# Barrier height from the saturation current: limits and scaling

## Premises and the extraction formula

I consider a planar metal contact of area $A$ on an n-type semiconductor with one isotropic parabolic band of mass $m^*$. The elementary charge is $q>0$ and the thermal voltage is $V_T=kT/q$. The conduction-band edge at the interface lies $q\phi_B$ above the Fermi level of the metal. I take $\phi_B$ uniform and independent of bias, and I let the whole bias $V$, positive in the forward direction, fall across the depletion layer.

An electron crosses with conserved transverse momentum and with a probability $t$ that depends on its energy of normal motion $E$. I count $E$ from the band edge at the interface and set $t=0$ for $E<0$. Until the section on transport, the electrons on each side are in equilibrium with their own reservoir.

The two spin states carry a flux $2\,dE/h$ per transverse mode, and there are $m^*/2\pi\hbar^2$ modes per unit area and unit transverse energy. With $u=\phi_B/V_T$ and $s=E/kT$, the Fermi function integrated over transverse energy gives $kT\ln(1+e^{-u-s})$. The current carried by electrons leaving the metal is therefore

$$I_s=AA_0T^2\int_0^\infty t\,\ln\!\left(1+e^{-u-s}\right)ds,\qquad A_0=\frac{qm^*k^2}{2\pi^2\hbar^3}.\tag{1}$$

The opposite current follows on replacing $u$ by $u-V/V_T$. When both arguments are large I expand the logarithm to first order and obtain $I=I_s(e^{V/V_T}-1)$, with

$$I_s=AA^*T^2e^{-u},\qquad A^*=\bar t\,A_0,\qquad \bar t=\int_0^\infty t\,e^{-s}\,ds.\tag{2}$$

Solving for the barrier gives

$$\phi_B=V_T\ln\frac{AA^*T^2}{I_s}.\tag{3}$$

I define $r$ as the product $AA^*$ that I insert, divided by the true product. The inserted product returns an apparent barrier $\phi_{\rm app}$ whose error is

$$\Delta\phi=\phi_{\rm app}-\phi_B=V_T\ln r.\tag{4}$$

An overestimated product thus gives an overestimated barrier. The error in volts is independent of $\phi_B$, and separate wrong factors contribute additively.

## Dimensional analysis and the setting

For $t=1$ the problem contains seven quantities: $I_s$, $\phi_B$, $q$, $kT$, $m^*$, $h$ and $A$. They involve four dimensions, so Buckingham's theorem leaves three groups. With the thermal wavelength $\lambda=h/\sqrt{2\pi m^*kT}$, I choose $u$, $A/\lambda^2$ and $I_sh/(qkT)$. The current of a uniform contact is proportional to its area, which leaves one function of $u$ to be determined. Equation (2) supplies it:

$$I_s=\frac{2qkT}{h}\,\frac{A}{\lambda^2}\,\bar t\,e^{-u}.$$

The factors are a thermal current per mode, a number of thermally accessible modes, a mean transmission and a Boltzmann factor. Area, mass and transmission enter as one product, so a saturation current cannot separate them.

I model Pt on n-GaN at $T$ = 350 K with an assumed barrier of 0.9 V and an assumed mass of 0.2 electron masses. The contact is a disc of radius $a$ = 0.1 mm. An interfacial layer lowers $A^*$ by a factor of 100, and I evaluate (3) with the unlowered $A_0$, so that $r$ = 100. All results belong to this model.

| Quantity | Value |
|---|---|
| $V_T$ | 30.2 mV |
| $u$ | 29.8 |
| $\lambda$ | 8.91 nm |
| $2qkT/h$ | 2.34 × 10⁻⁶ A |
| $A/\lambda^2$ | 3.96 × 10⁸ |
| $A_0$ | 24.0 A cm⁻² K⁻² |
| $A^*$ | 0.240 A cm⁻² K⁻² |
| $I_s$ | 1.02 × 10⁻¹² A |
| $\phi_{\rm app}$ | 1.039 V |
| $\Delta\phi$ | 139 mV |

The factor of 100 in the prefactor has become an error of 15.4 percent in the barrier.

## The factor r and the area

Near $r=1$ the error is linear in the deviation:

$$\Delta\phi=V_T\left[(r-1)-\tfrac12(r-1)^2+\dots\right].$$

The quadratic term competes with the linear one when $r-1$ is of order one. At $r$ = 3.51, the root of $r-1=2\ln r$ above one, the linear estimate is twice the true error.

For large factors the useful measure is the error per decade, $V_T\ln10$ = 69.4 mV. The relative error is $\ln r/u$, which reaches one at $r=e^u$, here 9.11 × 10¹². Conversely, a tolerance $\delta$ on the barrier requires $e^{-\delta/V_T}<r<e^{\delta/V_T}$. For $\delta$ = 10 mV the window runs from 0.718 to 1.39.

To isolate the area, I let the conducting disc have radius $a+\delta a$ while I insert $a$. With $\eta=\delta a/a>0$, the factor is $r=(1+\eta)^{-2}$, and

$$\Delta\phi=-2V_T\ln(1+\eta)=\begin{cases}-2V_T\left(\eta-\tfrac12\eta^2+\dots\right),&\eta\ll1,\\[2pt]-2V_T\left(\ln\eta+1/\eta+\dots\right),&\eta\gg1.\end{cases}$$

At fixed $\delta a$ the error scales as $1/a$ for large contacts and turns logarithmic below $a\approx\delta a$. An assumed $\delta a$ of 0.005 mm lowers the apparent barrier of my contact by 2.94 mV. This error has the opposite sign to that of the layer. The two cancel when $(1+\eta)^2$ equals 100, at a nominal radius of 556 nm.

## The reduced barrier u

To find what the expansion of the logarithm costs, I keep (1) with a constant $t$ and call the remaining integral $F(u)=\int_0^\infty\ln(1+e^{-u-s})\,ds$. Applying (3) to this current gives

$$\Delta\phi=V_T\left[\ln r+g(u)\right],\qquad g(u)=-\ln\!\left[e^uF(u)\right].$$

For large $u$, integration term by term yields $F=e^{-u}-e^{-2u}/4+\dots$, so $g\simeq e^{-u}/4$. For small $u$, I use $F(0)=\pi^2/12$ and $F'(0)=-\ln2$ to obtain

$$g=\ln\frac{12}{\pi^2}-\left(1-\frac{12\ln2}{\pi^2}\right)u+\dots$$

The expansion parameters are $e^{-u}$ and $u$, so the regimes meet at $u$ of order one.

With $p=e^{-u-s}$, the product $e^uF$ is the average of $\ln(1+p)/p$ with weight $e^{-s}$. This ratio rises towards one as $u$ grows, so $g$ falls monotonically. For $u\ge0$ the statistical error is therefore at most $V_T\ln(12/\pi^2)$ = 5.89 mV. In my setting it is 8.28 × 10⁻¹⁶ V.

For an energy-dependent $t$, the inequality $p-p^2/2\le\ln(1+p)\le p$ bounds the relative difference between (1) and (2) by $e^{-u}/2$. I use (2) from here on.

## Thickness and height of the layer

I model the layer as a rectangular barrier of thickness $d$ and height $W$ above the interfacial band edge, with the mass $m^*$ inside it. It adds two groups,

$$b=\frac{2d\sqrt{2m^*W}}{\hbar},\qquad w=\frac{W}{kT}.$$

I define the transmission of the model by the WKB exponential, $t=\exp(-b\sqrt{1-s/w})$ for $s<w$, and by $t=1$ above. Ignoring the layer in (3) produces the factor $r_L=1/\bar t$. The substitution $y=\sqrt{1-s/w}$ gives

$$\bar t=e^{-w}\left[1+2w\int_0^1y\,e^{wy^2-by}\,dy\right].\tag{5}$$

The exponent is convex in $y$, so its largest value lies at an end of the interval. The end $y=1$ describes tunnelling at the band edge, with weight $e^{-b}$. The end $y=0$ describes passage at the top of the layer, with weight $e^{-w}$. Since $t\ge e^{-b}$ for all $s\ge0$ and $t=1$ for $s>w$, the error $\Delta\phi$ cannot exceed the smaller of $V_Tb$ and $W/q$.

**Thin layer.** At fixed $b$ and large $w$, I expand $1-\sqrt{1-s/w}=s/2w+s^2/8w^2+\dots$ in the exponent. The weight $e^{-s}$ has the moments $\langle s\rangle=1$ and $\langle s^2\rangle=2$, so

$$\bar t=e^{-b}\left[1+\frac{b}{2w}+\frac{b(b+1)}{4w^2}+\dots\right],$$

$$\ln r_L=b-\frac{b}{2w}-\frac{b(b+2)}{8w^2}-\dots\tag{6}$$

The leading error is $V_Tb$, proportional to $Td\sqrt{m^*W}$. An error that is logarithmic in $A^*$ is thus linear in the thickness.

With an assumed $W$ of 1.5 eV, I have $w$ = 49.7, and the leading error grows by 169 mV per nanometre. Solving (6) for $r_L$ = 100 gives $b$ = 4.65 and $d$ = 0.829 nm. The first correction in (6) is worth 1.4 mV.

**Thick layer.** At fixed $w$ and large $b$, the integral in (5) is dominated by $y$ of order $1/b$ and tends to $1/b^2$. Then $\bar t=e^{-w}(1+2w/b^2+\dots)$ and

$$\Delta\phi=\frac Wq\left(1-\frac{2}{b^2}+\dots\right).$$

The error saturates, and (3) returns the height of the top of the layer, $\phi_B+W/q$.

**Crossover.** The two ends have equal weight at $b=w$, that is, at

$$d_\times=\frac{\hbar}{kT}\sqrt{\frac{W}{8m^*}}.$$

There the exponent in (5) is $-wy(1-y)$. For large $w$ the neighbourhood of $y=1$ contributes $1/w$ to the integral, so $\bar t\simeq3e^{-w}$ and $\Delta\phi\simeq W/q-V_T\ln3$. In my model $d_\times$ = 8.86 nm and the error at that thickness is 1.47 V. The layer of the setting lies on the thin side, at $d/d_\times=b/w$ = 0.0936.

The full error from (5) is compared with its two limits, $V_Tb$ and $W/q$, as the thickness varies at fixed $W$ = 1.5 eV and $T$ = 350 K. It stays just below the thin-layer line almost up to $d_\times$ and then levels off at $W/q$ within a narrow range of thickness. The smaller of the two limits is therefore a good estimate throughout, and at the crossover it is too high by only about $V_T\ln3$ = 33 mV.

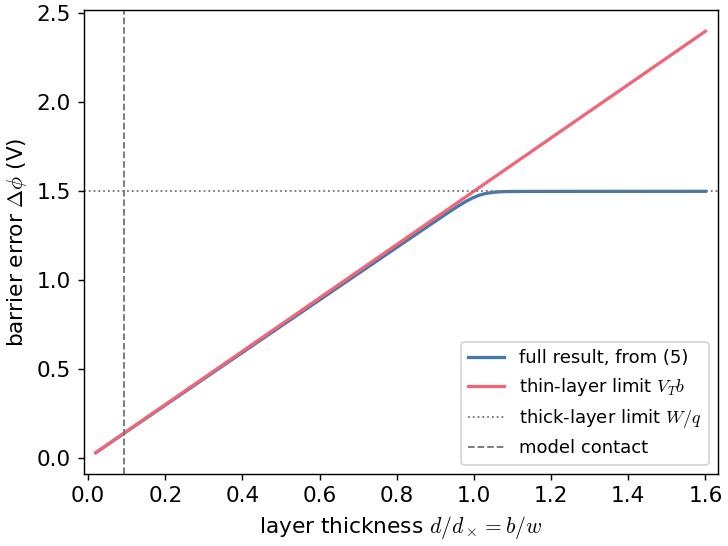

## Transport through the depletion layer

I now let the electrons reach the interface by drift and diffusion, with a constant mobility $\mu$ and the diffusion constant $\mu V_T$. Let $q\psi(z)$ be the band edge at depth $z$, with $\psi(0)=0$, and let $L$ be the depletion width. For an electron density $n(z)$, the flux towards the metal is

$$\Gamma=\mu V_T\,e^{-\psi/V_T}\frac{d}{dz}\left(n\,e^{\psi/V_T}\right).$$

Without recombination $\Gamma$ is constant. I put $n_0=N_ce^{-u}$, with $N_c=2/\lambda^3$, and integrate across the depletion layer:

$$\Gamma=v_D\left[n_0e^{V/V_T}-n(0)\right],\qquad \frac1{v_D}=\frac1{\mu V_T}\int_0^Le^{\psi/V_T}dz.$$

At the interface I impose the emission condition $\Gamma=\bar t\,v_0\,[n(0)-n_0]$. The velocity $v_0=\sqrt{kT/2\pi m^*}$ satisfies $qN_cv_0=A_0T^2$, so this condition reproduces (2) as $v_D\to\infty$. Eliminating $n(0)$ adds the inverse velocities. I define $I_s$ as $V_T\,dI/dV$ at zero bias and find

$$I_s=\frac{AA_0T^2e^{-u}}{r_L+\rho},\qquad \Delta\phi=V_T\ln(r_L+\rho),\qquad \rho=\frac{v_0}{v_D}.$$

For $\rho\ll r_L$ the error is $V_T(\ln r_L+\rho/r_L+\dots)$. For $\rho\gg r_L$ it is $V_T(\ln\rho+r_L/\rho+\dots)$, and the layer drops out of the leading term. The crossover is at $\rho=r_L$.

For a nondegenerate density $N_D$ of fully ionised donors, the band bending at zero bias is $V_b=\phi_B-V_T\ln(N_c/N_D)$. The depletion approximation gives $\psi=-\mathcal Ez+V_bz^2/L^2$, with the interface field $\mathcal E=2V_b/L=\sqrt{2qN_DV_b/\varepsilon_s\varepsilon_0}$. Expanding the integrand in the quadratic term for $V_b\gg V_T$, I obtain

$$v_D=\mu\mathcal E\left(1-\frac{V_T}{2V_b}+\dots\right).$$

To leading order, $\rho$ therefore scales as $1/(\mu\sqrt{N_DV_b})$.

I assume $N_D$ = 10¹⁷ cm⁻³ and $\mu$ = 300 cm²/(V s). I take the field along the c axis and use the compiled static dielectric constant of GaN in that direction, $\varepsilon_s$ = 10.4 (Ioffe Institute), as independent of temperature. Then $V_b$ = 0.799 V, $\mathcal E$ = 1.67 × 10⁵ V/cm and $\rho$ = 0.132.

Transport adds 0.040 mV to the error with the layer present, against 3.7 mV without it. The layer divides the crossover mobility by $r_L$, from 40 to 0.40 cm²/(V s).

## Temperature

Differentiating (3) at a fixed measured current gives the response to small errors in the inserted values:

$$\delta\phi_{\rm app}=V_T\left[\frac{\delta(AA^*)}{AA^*}+\left(\frac{\phi_{\rm app}}{V_T}+2\right)\frac{\delta T}{T}\right].$$

In my setting a relative error in temperature weighs 36.4 times as much as the same relative error in the prefactor. It shifts the result by 3.14 mV per kelvin.

If $r$ and $\phi_B$ are independent of temperature, (4) is proportional to $T$ and can be removed by taking a slope. I define

$$\phi_R=-\frac kq\,\frac{d\ln(I_s/T^2)}{d(1/T)}.$$

For constant $\phi_B$, $W$ and $d$, and with $\rho\ll r_L$ dropped, (2) gives $\phi_R-\phi_B=V_T\,w\,\partial\ln r_L/\partial w$. The area has disappeared. For the thin layer, (6) yields

$$\phi_R-\phi_B=V_T\left[\frac{b}{2w}+\frac{b(b+2)}{4w^2}+\dots\right].$$

This residue scales as $T^2$ to leading order and amounts to 1.5 mV, compared with 139 mV from a single temperature. For the thick layer the slope gives $\phi_R-\phi_B\simeq W/q$, the same error as (3).

If instead the barrier varies as $\phi_B=\phi_0+\gamma T$, then

$$I_s=AA^*e^{-q\gamma/k}\,T^2e^{-\phi_0/V_T}.$$

For a temperature-independent $A^*$ the slope returns $\phi_0$, and the temperature coefficient merges with the prefactor. Lowering $A^*$ by a constant factor $r$ produces the same $I_s(T)$ as a barrier that rises with $\gamma=(k/q)\ln r$, here 0.397 mV/K. Saturation currents cannot distinguish these two cases.

## The regimes side by side

Each entry is the leading contribution of one parameter to $\Delta\phi$.

| Parameter | Small | Large | Crossover | Setting |
|---|---|---|---|---|
| Prefactor, $r-1$ | $V_T(r-1)$ | $V_T\ln r$ | of order 1 | 99 |
| Edge, $\eta$ | $-2V_T\eta$ | $-2V_T\ln\eta$ | of order 1 | 0.050 |
| Barrier, $u$ | $V_T\ln(12/\pi^2)$ | $V_Te^{-u}/4$ | of order 1 | 29.8 |
| Layer, $b/w$ (for $w\gg1$) | $V_Tb$ | $W/q$ | 1 | 0.0936 |
| Transport, $\rho/r_L$ | $V_T\rho/r_L$ | $V_T\ln(\rho/r_L)$ | 1 | 0.0013 |

In the model contact the error from the layer is more than ten times the combined magnitudes of the edge, statistical and transport errors. Equation (3) with the unlowered Richardson constant returns 1.039 V for a barrier of 0.9 V, and subtracting $V_T\ln r$ = 139 mV restores it.